\section*{How many degrees of freedom does a wafer-plus-site variance have?}

I have thickness readings of a polished oxide, taken at $n$ sites on each of $a$ wafers. I want the variance of a single reading at one site of one random wafer, so wafer-to-wafer and site-to-site variation together, and I want a confidence interval for it.

My estimate is a weighted sum of two mean squares. The one between wafers has $a-1$ degrees of freedom and the one within wafers has $a(n-1)$. A chi-square interval asks for a single number of degrees of freedom. Which number belongs to the sum, how is it derived, and what do I insert for the expectations that I don't know?

\section*{Answer}

Let $Q=\sum_i c_i\,\mathrm{MS}_i$ be a sum of independent mean squares with coefficients $c_i>0$ and degrees of freedom $\nu_i$. The scaled chi-square variable with the same mean and variance as $Q$ has
\begin{equation}
\nu=\frac{\left(\sum_i c_i\,E[\mathrm{MS}_i]\right)^2}{\sum_i c_i^2\,E[\mathrm{MS}_i]^2/\nu_i}
\label{eq:result}
\end{equation}
degrees of freedom. This is Satterthwaite's formula. Putting the observed mean squares in place of their expectations gives an estimate $\hat\nu$. The derivation starts from your sampling plan.

\subsection*{Premises and conventions}

Reading $j$ on wafer $i$ is
\begin{equation}
y_{ij}=\mu+W_i+e_{ij},\qquad i=1,\dots,a,\quad j=1,\dots,n,
\label{eq:model}
\end{equation}
with $a\ge2$ and $n\ge2$. The wafer deviations $W_i$ are normal with mean 0 and variance $\sigma_W^2$. The site deviations $e_{ij}$, which include the measurement error, are normal with mean 0 and variance $\sigma_e^2>0$. All $W_i$ and $e_{ij}$ are independent. The variance you want is
\begin{equation}
\sigma_T^2=\sigma_W^2+\sigma_e^2 .
\label{eq:target}
\end{equation}

A bar denotes a mean: $\bar y_i$ over the sites of wafer $i$, and $\bar y$ over all readings. The mean squares are
\begin{equation}
\mathrm{MS}_W=\frac{n\sum_i(\bar y_i-\bar y)^2}{a-1},\qquad
\mathrm{MS}_e=\frac{\sum_i\sum_j(y_{ij}-\bar y_i)^2}{a(n-1)} .
\label{eq:ms}
\end{equation}

For real $k>0$, $\chi^2_k$ is the distribution with density $x^{k/2-1}e^{-x/2}/[2^{k/2}\Gamma(k/2)]$ on $x>0$. For integer $k$ it is the distribution of a sum of $k$ squared independent standard normal variables. The gamma integral gives its moments,
\begin{equation}
E[X^r]=\frac{2^r\,\Gamma(k/2+r)}{\Gamma(k/2)},\qquad E[X]=k,\qquad E[X^2]=k(k+2),
\label{eq:chimoments}
\end{equation}
so its variance is $k(k+2)-k^2=2k$.

\subsection*{Step 1: the two mean squares are independent scaled chi-squares}

Take an orthogonal $n\times n$ matrix whose first row has all entries equal to $1/\sqrt n$. Apply it to the site deviations $(e_{i1},\dots,e_{in})$ of wafer $i$ and call the result $(u_{i1},\dots,u_{in})$. An orthogonal transformation turns independent normals of mean 0 and common variance into independent normals of mean 0 and the same variance. It also preserves the sum of squares. Since $u_{i1}=\sqrt n\,\bar e_i$,
\begin{equation}
\sum_j(y_{ij}-\bar y_i)^2=\sum_j(e_{ij}-\bar e_i)^2=\sum_j e_{ij}^2-n\bar e_i^2=\sum_{k=2}^{n}u_{ik}^2 .
\label{eq:within}
\end{equation}
Summed over wafers, this is a sum of $a(n-1)$ squares of independent normals with variance $\sigma_e^2$.

The wafer means enter through
\begin{equation}
z_i=\sqrt n\,\bar y_i=\sqrt n\,(\mu+W_i)+u_{i1}.
\label{eq:z}
\end{equation}
The $z_i$ are independent normals with common mean $\sqrt n\,\mu$ and common variance $n\sigma_W^2+\sigma_e^2$. They contain no $u_{ik}$ with $k\ge2$, so they are independent of the sum in \eqref{eq:within}.

Now apply to $(z_1,\dots,z_a)$ an orthogonal $a\times a$ matrix whose first row has all entries equal to $1/\sqrt a$, and call the result $(v_1,\dots,v_a)$. The other rows are orthogonal to the first, so their entries sum to zero and $v_2,\dots,v_a$ have mean 0. By the same algebra as before,
\begin{equation}
n\sum_i(\bar y_i-\bar y)^2=\sum_i(z_i-\bar z)^2=\sum_{k=2}^{a}v_k^2 ,
\label{eq:between}
\end{equation}
a sum of $a-1$ squares of independent normals with variance $n\sigma_W^2+\sigma_e^2$.

Write $\theta_W=E[\mathrm{MS}_W]$ and $\theta_e=E[\mathrm{MS}_e]$. Then
\begin{equation}
\theta_W=n\sigma_W^2+\sigma_e^2,\qquad \theta_e=\sigma_e^2,
\label{eq:ems}
\end{equation}
and with $\nu_W=a-1$ and $\nu_e=a(n-1)$ the variables $\nu_W\mathrm{MS}_W/\theta_W$ and $\nu_e\mathrm{MS}_e/\theta_e$ are independent, with distributions $\chi^2_{\nu_W}$ and $\chi^2_{\nu_e}$.

\subsection*{Step 2: the combination that estimates the total variance}

Solving \eqref{eq:ems} for the components gives $\sigma_W^2=(\theta_W-\theta_e)/n$ and $\sigma_e^2=\theta_e$. Their sum is
\begin{equation}
\sigma_T^2=\frac1n\,\theta_W+\left(1-\frac1n\right)\theta_e .
\label{eq:combination}
\end{equation}
Hence
\begin{equation}
Q=\frac1n\,\mathrm{MS}_W+\left(1-\frac1n\right)\mathrm{MS}_e
\label{eq:Q}
\end{equation}
has expectation $\sigma_T^2$. Both coefficients are positive because $n\ge2$.

\subsection*{Step 3: mean and variance of a general sum}

Let $Q=\sum_i c_i\,\mathrm{MS}_i$ with $c_i>0$, where the mean squares are independent and $\nu_i\mathrm{MS}_i/\theta_i$ has the distribution $\chi^2_{\nu_i}$. Here $i$ labels mean squares. A chi-square variable with $\nu_i$ degrees of freedom has variance $2\nu_i$, so
\begin{equation}
\operatorname{Var}(\mathrm{MS}_i)=\left(\frac{\theta_i}{\nu_i}\right)^2 2\nu_i=\frac{2\theta_i^2}{\nu_i}.
\label{eq:varms}
\end{equation}
Expectations add, and by independence the variances add with squared coefficients:
\begin{equation}
E[Q]=\sum_i c_i\theta_i,\qquad \operatorname{Var}(Q)=2\sum_i\frac{c_i^2\theta_i^2}{\nu_i}.
\label{eq:Qmoments}
\end{equation}

\subsection*{Step 4: matching}

Let $X$ have the distribution $\chi^2_\nu$ and let $g>0$ be a scale factor. The variable $gX$ has mean $g\nu$ and variance $2g^2\nu$. Two parameters can meet two conditions:
\begin{equation}
g\nu=E[Q],\qquad 2g^2\nu=\operatorname{Var}(Q).
\label{eq:match}
\end{equation}
Dividing the second by the first gives $g=\operatorname{Var}(Q)/(2E[Q])$, and then
\begin{equation}
\nu=\frac{E[Q]}{g}=\frac{2E[Q]^2}{\operatorname{Var}(Q)}
=\frac{\left(\sum_i c_i\theta_i\right)^2}{\sum_i c_i^2\theta_i^2/\nu_i},
\label{eq:nu}
\end{equation}
which is \eqref{eq:result}. The factors 2 cancel.

With the shares $\rho_i=c_i\theta_i/E[Q]$, which sum to 1, the result reads
\begin{equation}
\frac1\nu=\sum_i\frac{\rho_i^2}{\nu_i}.
\label{eq:shares}
\end{equation}
Each mean square thus contributes to $1/\nu$ the square of its share divided by its degrees of freedom.

\subsection*{Step 5: what the matched distribution shares with $Q$}

Put $w_i=c_i\theta_i/\nu_i$ and $S_r=\sum_i\nu_i w_i^r$. Then $\nu=S_1^2/S_2$ and $g=S_2/S_1$. Expanding the products gives
\begin{equation}
\Big(\sum_i\nu_i\Big)S_2-S_1^2=\sum_{i<j}\nu_i\nu_j(w_i-w_j)^2\ge0 ,
\label{eq:upper}
\end{equation}
so $\nu\le\sum_i\nu_i$. For the other side, let $\nu_{\min}$ be the smallest $\nu_i$. All $c_i\theta_i$ are positive, so
\begin{equation}
S_2=\sum_i\frac{(c_i\theta_i)^2}{\nu_i}\le\frac{1}{\nu_{\min}}\sum_i(c_i\theta_i)^2\le\frac{S_1^2}{\nu_{\min}} .
\label{eq:lower}
\end{equation}
Together,
\begin{equation}
\nu_{\min}\le\nu\le\sum_i\nu_i .
\label{eq:bounds}
\end{equation}

The third cumulant shows what the matching leaves open. The cumulant generating function of $\chi^2_k$ is $-\tfrac k2\ln(1-2s)$ for $s<\tfrac12$, and its third derivative at $s=0$ is $8k$. Hence $Q$ has third cumulant $8S_3$, while $gX$ has $8g^3\nu=8S_2^2/S_1$. Their difference follows from
\begin{equation}
S_1S_3-S_2^2=\sum_{i<j}\nu_i\nu_j w_iw_j(w_i-w_j)^2\ge0 .
\label{eq:third}
\end{equation}
If the $w_i$ are not all equal, $Q$ has the larger third cumulant, and the two distributions differ. If all $w_i$ equal one value $w$, then $Q$ is $w$ times a sum of independent chi-squares, which is $w$ times a $\chi^2$ variable with $\sum_i\nu_i$ degrees of freedom. In that case the matched distribution is the distribution of $Q$.

\subsection*{Step 6: inserting the observed mean squares}

The $\theta_i$ in \eqref{eq:nu} are unknown. Replacing each by its unbiased estimate $\mathrm{MS}_i$ gives
\begin{equation}
\hat\nu=\frac{Q^2}{\sum_i c_i^2\,\mathrm{MS}_i^2/\nu_i}.
\label{eq:nuhat}
\end{equation}
Suppose that every ratio $\mathrm{MS}_i/\theta_i$ lies between $1-\delta$ and $1+\delta$, with $0<\delta<1$. All terms are positive, so the numerator and the denominator each change by a factor between $(1-\delta)^2$ and $(1+\delta)^2$. Therefore
\begin{equation}
\left(\frac{1-\delta}{1+\delta}\right)^2\le\frac{\hat\nu}{\nu}\le\left(\frac{1+\delta}{1-\delta}\right)^2 .
\label{eq:plugbound}
\end{equation}
By \eqref{eq:varms} and Chebyshev's inequality, a given ratio leaves that range with probability at most $2/(\nu_i\delta^2)$. For a fixed number of mean squares, $\hat\nu/\nu$ thus tends to 1 in probability when all $\nu_i$ grow without limit.

For your two mean squares, let $f=\mathrm{MS}_W/\mathrm{MS}_e$. Inserting the coefficients of \eqref{eq:Q} and multiplying numerator and denominator by $n^2/\mathrm{MS}_e^2$ gives
\begin{equation}
\hat\nu=\frac{(f+n-1)^2}{\dfrac{f^2}{a-1}+\dfrac{n-1}{a}} .
\label{eq:two}
\end{equation}

The same substitution with the true expectations shows what more sites can do. For fixed $a$ and $\sigma_W^2>0$,
\begin{equation}
\lim_{n\to\infty}\nu=(a-1)\left(\frac{\sigma_W^2+\sigma_e^2}{\sigma_W^2}\right)^2 ,
\label{eq:limit}
\end{equation}
because $\theta_W/n\to\sigma_W^2$ while the within-wafer term of the denominator vanishes as $1/n$. With a fixed number of wafers, the degrees of freedom stay finite however many sites are read.

\subsection*{Step 7: the confidence interval}

Since $g=E[Q]/\nu$, the matching assigns to $Q/g=\nu Q/\sigma_T^2$ the distribution $\chi^2_\nu$. Let $q_p$ be the value below which a $\chi^2_{\hat\nu}$ variable falls with probability $p$. Solving $q_{\alpha/2}\le\hat\nu Q/\sigma_T^2\le q_{1-\alpha/2}$ for the variance gives the approximate interval
\begin{equation}
\frac{\hat\nu Q}{q_{1-\alpha/2}}\le\sigma_T^2\le\frac{\hat\nu Q}{q_{\alpha/2}}
\label{eq:interval}
\end{equation}
with nominal confidence $1-\alpha$.

\subsection*{Numerical illustration: polished oxide thickness}

Take made-up readings from $a=8$ wafers with $n=9$ sites each. The standard deviation of the wafer means, with divisor $a-1$, is 3.1 nm. The pooled standard deviation within wafers, with divisor $a(n-1)$, is 4.2 nm. By \eqref{eq:ms},
\begin{equation}
\mathrm{MS}_W=n\,(3.1\ \mathrm{nm})^2=86.5\ \mathrm{nm}^2,\qquad
\mathrm{MS}_e=(4.2\ \mathrm{nm})^2=17.6\ \mathrm{nm}^2 ,
\end{equation}
with $\nu_W=7$ and $\nu_e=64$. Equation \eqref{eq:Q} gives
\begin{equation}
Q=25.3\ \mathrm{nm}^2,\qquad \sqrt Q=5.03\ \mathrm{nm}.
\end{equation}
The ratio of the mean squares is $f=4.90$, and \eqref{eq:two} yields
\begin{equation}
\hat\nu=37.5.
\end{equation}
This lies between the bounds $7$ and $71$ of \eqref{eq:bounds}. The wafer mean square supplies a share of 0.380 of $Q$, but a share of 0.774 of the sum in \eqref{eq:shares} that fixes $1/\hat\nu$.

Step 6 gives $\hat\nu$ as the function \eqref{eq:two} of $f$, plotted here with $a=8$ wafers and $n=9$ sites per wafer held fixed. The curve reaches the upper bound near $f=1$ and falls towards the lower bound $\nu_W$ as the wafer mean square comes to dominate. The readings, at $f=4.90$, lie on the falling part.

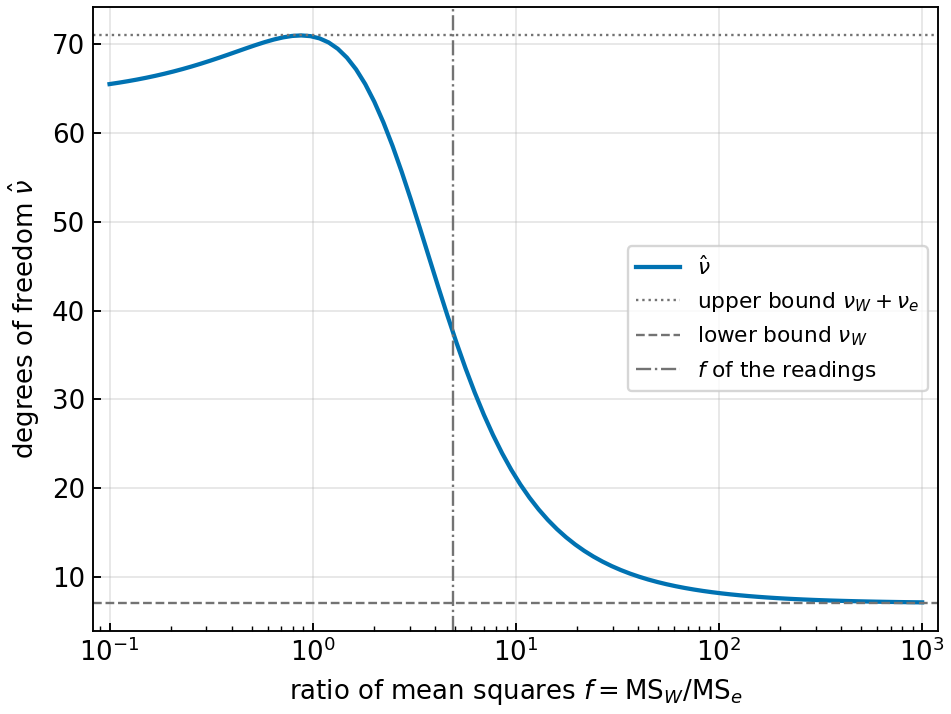

For a nominal confidence of 0.95, the chi-square points are $q_{\alpha/2}=22.5$ and $q_{1-\alpha/2}=56.3$. Taking square roots in \eqref{eq:interval},
\begin{equation}
4.11\ \mathrm{nm}\le\sigma_T\le 6.49\ \mathrm{nm}.
\end{equation}

The matching itself can be checked for this plan. Set the true $\theta_W$ and $\theta_e$ equal to the values of the two mean squares above, and hold $\nu$ at the resulting value. With $\rho$ the wafer share and $t$ a threshold,
\begin{equation}
P\!\left(\frac{Q}{\sigma_T^2}\le t\right)=\int_0^{t/\rho}p_W(s)\,G_e\!\left(\nu_e\,\frac{t-\rho s}{1-\rho}\right)ds ,
\end{equation}
where $p_W$ is the density of $\mathrm{MS}_W/\theta_W$ and $G_e$ is the distribution function of $\chi^2_{\nu_e}$. At $t=q_{\alpha/2}/\nu$ the integral is 0.0146, and at $t=q_{1-\alpha/2}/\nu$ it leaves 0.0302 above. The nominal value of each tail is 0.0250. The interval with fixed $\nu$ therefore covers $\sigma_T^2$ with probability 0.955. It lies wholly below the true variance less often than the nominal tail states, and wholly above it more often.